\section*{Uphill dopant diffusion in a two-cell pair model}

Let $C_A$, $C_I$ and $C_P$ be the concentrations of immobile substitutional dopants, interstitials and mobile neutral dopant--interstitial pairs. Pairs form at the net rate $R=k_fC_AC_I-k_rC_P$, so
\begin{equation}
\partial_t C_A=-R,\qquad \partial_t C_P=-\nabla\cdot\mathbf J+R,\qquad \mathbf J=-D_P\nabla C_P .
\end{equation}
In the sum of the two balances $R$ cancels, and $\mathbf J$ is the whole dopant flux. Local equilibrium with uniform $K=k_f/k_r$ sets $C_P=KC_AC_I$. For positive concentrations,
\begin{equation}
\mathbf J=-D_PK\,(C_I\nabla C_A+C_A\nabla C_I)
=-D_PKC_AC_I\,(\nabla\ln C_A+\nabla\ln C_I).
\end{equation}
Logarithms take concentrations divided by a fixed reference. Flux is uphill if $\mathbf J\cdot\nabla C_A>0$, that is, if
\begin{equation}
-\nabla\ln C_I\cdot\nabla\ln C_A>|\nabla\ln C_A|^2 .
\end{equation}
In one dimension, the two logarithmic gradients must have opposite signs, and that of $C_I$ must be the larger in magnitude.

\subsection*{Two cells}

Take two closed cells of width $h$. A pair hops to the other cell at the rate $\nu=D_P/h^2$. Reservoirs hold the interstitial concentrations at $I_1$ and $I_2$. With substitutional concentrations $A_i$ and $P_i=KA_iI_i$, the flux from cell 1 to cell 2 is
\begin{equation}
J=\nu h(P_1-P_2)=\frac{D_PK}{h}(A_1I_1-A_2I_2).
\end{equation}
For $P_1\ne P_2$, define the positive mean $M=(P_2-P_1)/\ln(P_2/P_1)$. Then
\begin{equation}
J=-\frac{D_P}{h}\,M\left[\ln\frac{A_2}{A_1}+\ln\frac{I_2}{I_1}\right].
\end{equation}
This is the general flux with logarithmic differences in place of gradients. If $A_2>A_1$, the flux is uphill exactly when $\ln(I_1/I_2)>\ln(A_2/A_1)$.

\subsection*{Solution in time}

The total dopant concentration in a cell is $S_i=(1+KI_i)A_i$, and its paired fraction is $p_i=KI_i/(1+KI_i)$. Since $\dot S_1=-J/h$, $\dot S_2=J/h$ and $J=\nu h(p_1S_1-p_2S_2)$,
\begin{equation}
\dot J=-\lambda J,\qquad \lambda=\nu(p_1+p_2),\qquad J(t)=J_0e^{-\lambda t},
\end{equation}
\begin{equation}
S_{1,2}(t)=S_{1,2}(0)\mp\frac{J_0}{h\lambda}\left(1-e^{-\lambda t}\right).
\end{equation}
The flux keeps its sign and vanishes as $A_2/A_1\to I_1/I_2$.

\subsection*{Numbers for an indium-in-silicon model}

The anneal after implantation is at 900 $^\circ$C. All other parameters are assumed: $K=v\,e^{E_b/k_BT}$ with $v=$ 10⁻²² cm$^3$ and $E_b=$ 1 eV, $D_P=$ 10⁻¹⁰ cm$^2$/s, $h=$ 10 nm, and the starting values below. The results belong to this model.

\begin{center}
\begin{tabular}{lcc}
Quantity (cm$^{-3}$) & Cell 1 & Cell 2\\ \hline
$I_i$, held & 6 × 10¹⁴ & 2 × 10¹⁴\\
$A_i$, start & 10¹⁸ & 2 × 10¹⁸\\
$A_i$, final & 7.50 × 10¹⁷ & 2.25 × 10¹⁸
\end{tabular}
\end{center}

Here $K=$ 1.98 × 10⁻¹⁸ cm$^3$. At the start, $\ln(I_1/I_2)=$ 1.10 exceeds $\ln(A_2/A_1)=$ 0.693, and $J_0=$ 3.95 × 10¹⁰ cm$^{-2}$\,s$^{-1}$ runs towards the cell richer in dopant. The relaxation time $1/\lambda$ is 6.33 s. The ratio $A_2/A_1$ rises from 2 to 2.47 after 5 s, and tends to 3.

With the starting $A_i$ and $I_2$ unchanged, the initial flux vanishes at $I_1=$ 4.00 × 10¹⁴ cm$^{-3}$. Below this value it runs downhill, and above it uphill, as the general criterion states.

The plot below shows $A_2/A_1$ against time for three held values of $I_1$, with $I_2=$ 2 × 10¹⁴ cm$^{-3}$, the starting $A_i$ and all other parameters unchanged. From the common starting ratio of 2, the contrast between the cells grows for the largest $I_1$, stays constant at the threshold, and decays when $I_1=I_2$.

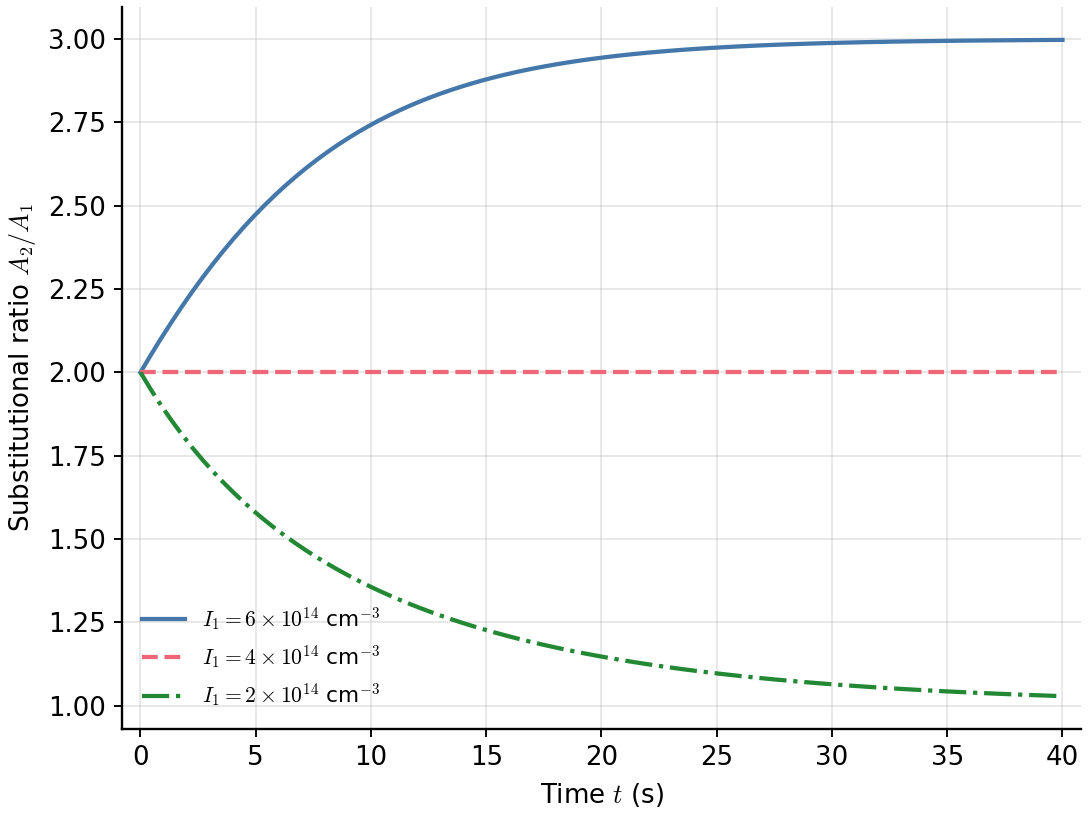

